Dear colleague,

A charge-density wave held by many weak impurities breaks into regions whose size, the Fukuyama--Lee--Rice length, sets both its threshold field and its pinning frequency. In a whisker thinner than this length the pinning is two-dimensional, and the threshold field varies as the inverse of the thickness. Below I derive this twice, first from the energy of a pinned region and then from the forces on a sliding wave. I treat your thin NbSe$_3$ whiskers as a model system: a crystal with one charge-density wave, a uniform density of impurities and assumed parameters.

\section*{Model and result}

Let the electron density vary as $\cos(Qx+\phi)$, with $x$ along the wave vector $Q$ and $\phi(\mathbf r)$ a slowly varying phase. Raising $\phi$ uniformly moves the wave by $-\phi/Q$. The electrons carry charge $-e$, with $e>0$, so a condensed density $n_c$ acquires the polarisation $en_c\phi/Q$. In $d$ dimensions and in a field $E$ along $x$ the energy is
\begin{equation}
H=\int d^dr\left[\frac K2|\nabla\phi|^2-F\phi\right]+V\sum_i\cos\left(\phi(\mathbf R_i)+\theta_i\right),\qquad F=\frac{en_cE}{Q}.
\label{H}
\end{equation}
Here $K$ is the phase stiffness and $V>0$ the pinning energy of one impurity. The impurities sit at random points $\mathbf R_i$ with density $n_i$. Their positions spread over many periods of the wave, so I take the angles $\theta_i=QX_i$, with $X_i$ the $x$ coordinate of impurity $i$, as independent and uniform between $0$ and $2\pi$. All densities, and $K$ too, refer to a $d$-dimensional volume. The temperature is zero.

For the motion I add a kinetic energy density $M\dot\phi^2/2$ and a viscous force density $-\gamma\dot\phi$. Without impurities and damping, phase waves then obey $\omega=vq$ with $v=(K/M)^{1/2}$.

The result to be derived, for $d<4$, is
\begin{equation}
L_d=\left[\frac{K^2}{V^2n_i}\right]^{1/(4-d)},\qquad E_T\sim\frac{QK}{en_cL_d^2},\qquad \omega_0\sim\frac{v}{L_d}.
\label{result}
\end{equation}
The sign $\sim$ means that a factor depending on $d$ alone is left open. At fixed $K$, $V$ and $n_c$, the threshold field therefore scales as $n_i^{2/(4-d)}$.

\section*{First derivation: the energy of a region}

Divide the crystal into blocks of edge $L$, each with one phase $\phi$. A block holds $N=n_iL^d$ impurities, and its pinning energy is
\begin{equation}
V\sum_{i=1}^{N}\cos(\phi+\theta_i)=V\,\mathrm{Re}\left(e^{i\phi}S\right),\qquad S=\sum_{i=1}^{N}e^{i\theta_i}.
\end{equation}
The best choice of $\phi$ makes $e^{i\phi}S$ real and negative, and the energy becomes $-V|S|$. To find the size of $|S|$, write
\begin{equation}
\langle|S|^2\rangle=\sum_{i,j}\left\langle e^{i(\theta_i-\theta_j)}\right\rangle=N.
\end{equation}
The terms with $i=j$ give one each, and the others average to zero. A typical block thus gains $V(n_iL^d)^{1/2}$. The gain grows as the square root of the volume because the impurities in a block disagree about the phase they prefer.

The sums $S$ of neighbouring blocks are independent, so their best phases differ by an angle of order one. I set the resulting gradient to $1/L$, which fixes the numerical convention of this derivation. The elastic energy of a block is then $KL^{d-2}/2$. Dividing cost and gain by the volume $L^d$ gives the energy density
\begin{equation}
\varepsilon(L)=\frac{K}{2L^2}-\frac{Vn_i^{1/2}}{L^{d/2}}
=\frac1{L^2}\left[\frac K2-Vn_i^{1/2}L^{(4-d)/2}\right].
\label{eps}
\end{equation}

The bracket decides the fate of long-range order. A uniform phase corresponds to $L\to\infty$ and has $\varepsilon=0$. For $d<4$ the second term in the bracket grows with $L$. However small $V$ is, the bracket turns negative at large $L$, so the uniform state has a higher energy than the divided one. For $d>4$ the second term falls with $L$. If $V$ is small enough that the bracket is positive at the smallest permitted $L$, it is positive at every larger $L$, and division into blocks does not pay.

For $d<4$ the density $\varepsilon$ is large and positive at small $L$ and approaches zero from below at large $L$, so there is a minimum between. Setting the derivative to zero,
\begin{equation}
-\frac K{L^3}+\frac d2\,\frac{Vn_i^{1/2}}{L^{d/2+1}}=0
\quad\Longrightarrow\quad
L=\left(\frac2d\right)^{2/(4-d)}L_d.
\end{equation}
This is the length in (\ref{result}), with a factor that equals one for $d=2$. From here on I use $L=L_d$ as the block size in every dimension. By its definition,
\begin{equation}
\frac{Vn_i^{1/2}}{L_d^{d/2}}=\frac K{L_d^2}.
\label{balance}
\end{equation}

Now apply the field. Let $\phi_0$ be the phase that a block prefers at $E=0$. With a typical $|S|$, the energy of the block per volume is
\begin{equation}
u(\phi)=-\frac K{L_d^2}\cos(\phi-\phi_0)-F\phi ,
\end{equation}
where (\ref{balance}) has supplied the amplitude. A resting phase requires $u'=0$, that is
\begin{equation}
\frac K{L_d^2}\sin(\phi-\phi_0)=F.
\end{equation}
The sine cannot exceed one. Rest is therefore impossible once $F$ exceeds $K/L_d^2$, and with $F=en_cE/Q$ this gives $E_T=QK/(en_cL_d^2)$.

At zero field the curvature of $u$ at its minimum is $K/L_d^2$. A small oscillation without damping obeys $M\ddot\phi=-(K/L_d^2)(\phi-\phi_0)$, so that
\begin{equation}
\omega_0=\left(\frac{K}{ML_d^2}\right)^{1/2}=\frac v{L_d}.
\end{equation}
This completes the first derivation.

\section*{Second derivation: the sliding wave}

This time let the wave slide at a mean phase rate $\Omega>0$, and ask what force the impurities exert on it. No block is introduced and no energy is minimised. With inertia left out, the equation of motion from (\ref{H}) is
\begin{equation}
\gamma\dot\phi=K\nabla^2\phi+F+V\sum_i\delta(\mathbf r-\mathbf R_i)\sin(\phi+\theta_i).
\label{eom}
\end{equation}
Write $\phi=\Omega t+\psi$, where $\dot\psi$ has zero mean.

The first step is a power balance. Multiply (\ref{eom}) by $\dot\phi$ and average over space and time. The elastic and pinning terms become minus the rate of change of the elastic and pinning energies, which averages to zero in a steady state. What remains is
\begin{equation}
F\Omega=\gamma\langle\dot\phi^2\rangle=\gamma\Omega^2+\gamma\langle\dot\psi^2\rangle .
\end{equation}
The pinning force density, defined as the drive in excess of the viscous force of uniform sliding, is therefore
\begin{equation}
F_p=F-\gamma\Omega=\frac{\gamma\langle\dot\psi^2\rangle}{\Omega}.
\label{power}
\end{equation}
The impurities retard the wave by shaking it, and the shaking dissipates.

The second step is to find $\psi$ to first order in $V$. Replace $\phi$ by $\Omega t$ inside the sine. Each impurity is then a local source oscillating at frequency $\Omega$, and the solution is
\begin{equation}
\psi=V\sum_i\mathrm{Im}\left[g(\mathbf r-\mathbf R_i)e^{i(\Omega t+\theta_i)}\right],\qquad
g(\mathbf r)=\int\frac{d^dq}{(2\pi)^d}\frac{e^{i\mathbf q\cdot\mathbf r}}{Kq^2+i\gamma\Omega}.
\end{equation}
In $\langle\psi^2\rangle$ the products of different impurities vanish on averaging over the angles. Each impurity contributes $V^2|g|^2/2$. Summing over their positions and using Parseval's theorem,
\begin{equation}
\langle\psi^2\rangle=\frac{V^2n_i}2\int\frac{d^dq}{(2\pi)^d}\frac1{K^2q^4+\gamma^2\Omega^2}.
\label{var}
\end{equation}
Since $\psi$ oscillates at frequency $\Omega$, $\langle\dot\psi^2\rangle=\Omega^2\langle\psi^2\rangle$, and (\ref{power}) becomes
\begin{equation}
F_p=\gamma\Omega\,\langle\psi^2\rangle .
\label{Fp}
\end{equation}
The ratio of pinning force to viscous force equals the mean square phase distortion.

The third step is to extract the length. Define $\ell=(K/\gamma\Omega)^{1/2}$, the distance over which a phase disturbance diffuses in a time $1/\Omega$, and substitute $\mathbf q=\mathbf p/\ell$ in (\ref{var}):
\begin{equation}
\langle\psi^2\rangle=\frac{I_dV^2n_i}{2K^2}\,\ell^{4-d},\qquad
I_d=\int\frac{d^dp}{(2\pi)^d}\frac1{1+p^4}.
\label{scaled}
\end{equation}
The integral converges at large $p$ for $d<4$. In two dimensions the angular integral gives $2\pi$, and with $w=p^2$
\begin{equation}
I_2=\frac1{2\pi}\int_0^\infty\frac{p\,dp}{1+p^4}=\frac1{4\pi}\int_0^\infty\frac{dw}{1+w^2}=\frac18 .
\end{equation}
The same radial reduction gives $I_1=1/(2\sqrt2)$ and $I_3=1/(4\sqrt2\,\pi)$.

As the sliding slows, $\ell$ grows, and for $d<4$ so does the distortion, without limit in this order. However weak the impurities are, the phase excursions reach one radian at a small enough $\Omega$, and the common phase is lost. For $d>4$ the integral in (\ref{var}) needs an upper cutoff on $q$, such as the inverse impurity size. Dropping $\gamma^2\Omega^2$ from the denominator then bounds the distortion by a finite number proportional to $V^2$. Weak enough impurities thus leave the order intact at every $\Omega$.

For $d<4$, let $\ell_*$ be the value of $\ell$ at which $\langle\psi^2\rangle=1$. From (\ref{scaled}),
\begin{equation}
\ell_*=\left[\frac{2K^2}{I_dV^2n_i}\right]^{1/(4-d)}=\left(\frac2{I_d}\right)^{1/(4-d)}L_d .
\label{lstar}
\end{equation}
At this point (\ref{Fp}) gives $F_p=\gamma\Omega=K/\ell_*^2$. At faster sliding the viscous force exceeds the pinning force; at slower sliding the expansion in $V$ has lost its basis. I take the pinning force reached there as the estimate of the force that holds the wave at rest. Then $E_T\sim QK/(en_c\ell_*^2)$, which has the form in (\ref{result}).

For the frequency, note that the force of an impurity varies as the sine of the phase, so it changes by its own magnitude over an angle of order one. A pinning force density $K/\ell_*^2$ that builds up over one radian is a restoring stiffness $K/\ell_*^2$. With the inertia restored, $M\omega_0^2=K/\ell_*^2$ and $\omega_0\sim v/\ell_*$.

The two lengths differ by these factors:

\begin{center}
\begin{tabular}{ccc}
$d$ & $\ell_*/L_d$ & growth of $E_T$ with $n_i$\\
\hline
1 & 1.78 & $n_i^{2/3}$\\
2 & 4.00 & $n_i$\\
3 & 35.5 & $n_i^{2}$
\end{tabular}
\end{center}

Both routes give the same dependence on $K$, $V$ and $n_i$. They do not fix the numerical factor: in two dimensions the second estimate of $E_T$ is $1/16$ of the first.

\section*{The thin whisker}

Let a whisker have thickness $t$, and let $K_3$, $N_i$, $N_c$ and $M_3$ be its stiffness, impurity density, condensed density and inertia per volume. If the phase is uniform across the thickness, integrating over it gives a sheet with
\begin{equation}
K=K_3t,\qquad n_i=N_it,\qquad n_c=N_ct,\qquad M=M_3t .
\end{equation}
The energy $V$ of one impurity is unchanged. Setting $d=2$ in (\ref{result}),
\begin{equation}
L_2=\frac{K_3}{V}\left(\frac t{N_i}\right)^{1/2},\qquad
E_T\sim\frac{QV^2N_i}{eN_cK_3}\,\frac1t,\qquad
\omega_0\sim\frac{vV}{K_3}\left(\frac{N_i}{t}\right)^{1/2}.
\label{whisker}
\end{equation}
The factor $1/t$ is a matter of averaging. A thicker sheet is stiffer in proportion to $t$, while its random pinning energy grows as $t^{1/2}$. The regions therefore grow as $t^{1/2}$, and the threshold falls as $L_2^{-2}$.

A phase difference of one radian across the thickness costs an energy density of order $K_3/t^2$, against $K_3/L_2^2$ for the distortion in the plane. The sheet description thus requires $t<L_2$. With the bulk length $L_3=K_3^2/(V^2N_i)$, equation (\ref{whisker}) reads $L_2=(L_3t)^{1/2}$, so the condition is the same as $t<L_3$. At $t=L_3$ the two lengths coincide, and so do the thresholds for $d=2$ and $d=3$. In this model the curve of $E_T$ against $t$ thus falls as $1/t$ up to a thickness of order $L_3$ and is flat beyond it.

If the stiffness is $K_x$ along the whisker and $K_y$ across its width, put $y=sy'$ with $s=(K_y/K_x)^{1/2}$. The stiffness is then isotropic in $x$ and $y'$, with the sheet value $sK_xt=(K_xK_y)^{1/2}t$, and both densities are multiplied by $s$. Inserting these in (\ref{result}) gives
\begin{equation}
E_T\sim\frac{QV^2N_i}{eN_c(K_xK_y)^{1/2}}\,\frac1t .
\end{equation}
Anisotropy in the plane replaces $K_3$ by a geometric mean and leaves the thickness law as it was.

Two consequences can be tested on your whiskers without knowing $V$ or $K_3$. First, (\ref{result}) gives
\begin{equation}
\frac{E_T}{\omega_0^2}\sim\frac{QM_3}{eN_c},
\end{equation}
which contains neither the thickness nor the impurities. A plot of $E_T$ against $\omega_0^2$ for whiskers of different $t$ should be a straight line through the origin. Second, for $d=2$ equation (\ref{scaled}) makes the pinning force independent of the sliding rate:
\begin{equation}
F=\gamma\Omega+\frac{V^2n_i}{16K}.
\label{offset}
\end{equation}
Equation (\ref{offset}) holds where $\langle\psi^2\rangle$ is small, which means that $\gamma\Omega$ is much larger than the constant term. For a whisker the phase must also stay uniform across the thickness during the sliding. This requires $\ell\gg t$, that is $\gamma\Omega\ll K/t^2$. The current density carried by the wave is $eN_c\Omega/Q$, so between these two bounds the field is a linear function of this current. The line extrapolates to a field at zero current that also varies as $1/t$.

For an example I assume $K_3=10$~meV/nm, $V=5$~meV, $N_i=0.001$~nm$^{-3}$, $N_c=2$~nm$^{-3}$, $Q=4$~nm$^{-1}$, $v=10000$~m/s and a width of 20000~nm. The bulk length of this model is $L_3=4000$~nm. With the factors of the first derivation, (\ref{whisker}) gives:

\begin{center}
\begin{tabular}{cccc}
$t$ (nm) & $L_2$ (nm) & $E_T$ (V/cm) & $\omega_0$ (ns$^{-1}$)\\
\hline
100 & 632 & 0.500 & 15.8\\
200 & 894 & 0.250 & 11.2\\
400 & 1260 & 0.125 & 7.91
\end{tabular}
\end{center}

Here $\omega_0$ is an angular frequency. All three thicknesses lie below $L_2$, and the width exceeds even the longer length $\ell_*=4L_2$, so the sheet is two-dimensional by either measure. The number of impurities in a region is $n_iL_2^2=(K_3t/V)^2$. For the thinnest whisker $K_3t/V=200$, and the square of this number is large, as the statistics of $S$ require.

The threshold field $E_T$ is plotted against the thickness $t$ on logarithmic axes, with $K_3$, $V$, $N_i$, $N_c$ and $Q$ held at the values assumed above and with the factors of the first derivation. It falls as $1/t$ up to $L_3=4000$~nm and stays at 0.0125~V/cm in thicker crystals. The sharp corner comes from joining the estimates for $d=2$ and $d=3$ at $t=L_3$.

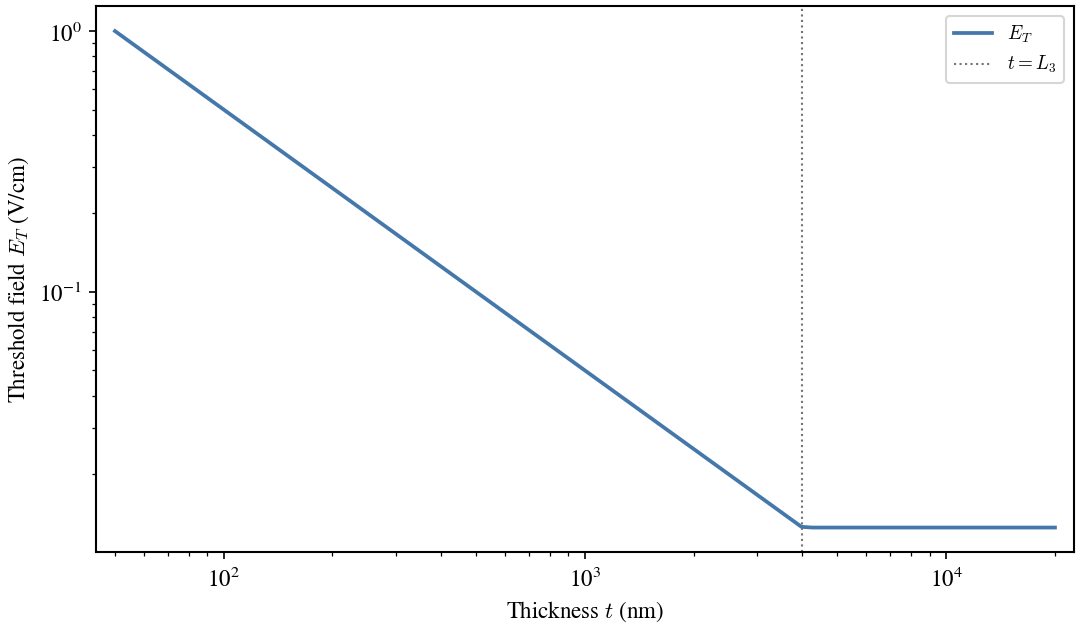

\section*{What each route assumes}

Both routes assume an elastic phase without dislocations, zero temperature, independent random angles $\theta_i$ and weak pinning, with many impurities in a region. For the whisker they also assume that $V$, $N_i$, $N_c$ and $K_3$ do not change with thickness. If thinner whiskers held more impurities per volume, $E_T$ would rise faster than $1/t$.

The first route assumes that regions of one size describe the pinned state, that neighbouring regions differ by about one radian, and that a typical region represents them all. In the threshold it treats each region as rigid and leaves out the pull of its neighbours. That pull is of order $K/L_d^2$ per volume, the same as the pinning force, which is why the numerical factor stays open. This route needs no damping and no steady motion.

The second route assumes overdamped steady sliding and an expansion to first order in $V$. Its result for fast sliding in two dimensions, (\ref{offset}), follows from these premises with its numerical factor. The threshold needs one more premise: that the pinning force found where the distortion reaches one radian also sets the force on the wave at rest. The pinning frequency needs the further premise that this force builds up over about one radian. This route uses no blocks and no trial energy, so its agreement with the first on the powers of $K$, $V$, $n_i$ and $t$ does not come from a shared picture of regions.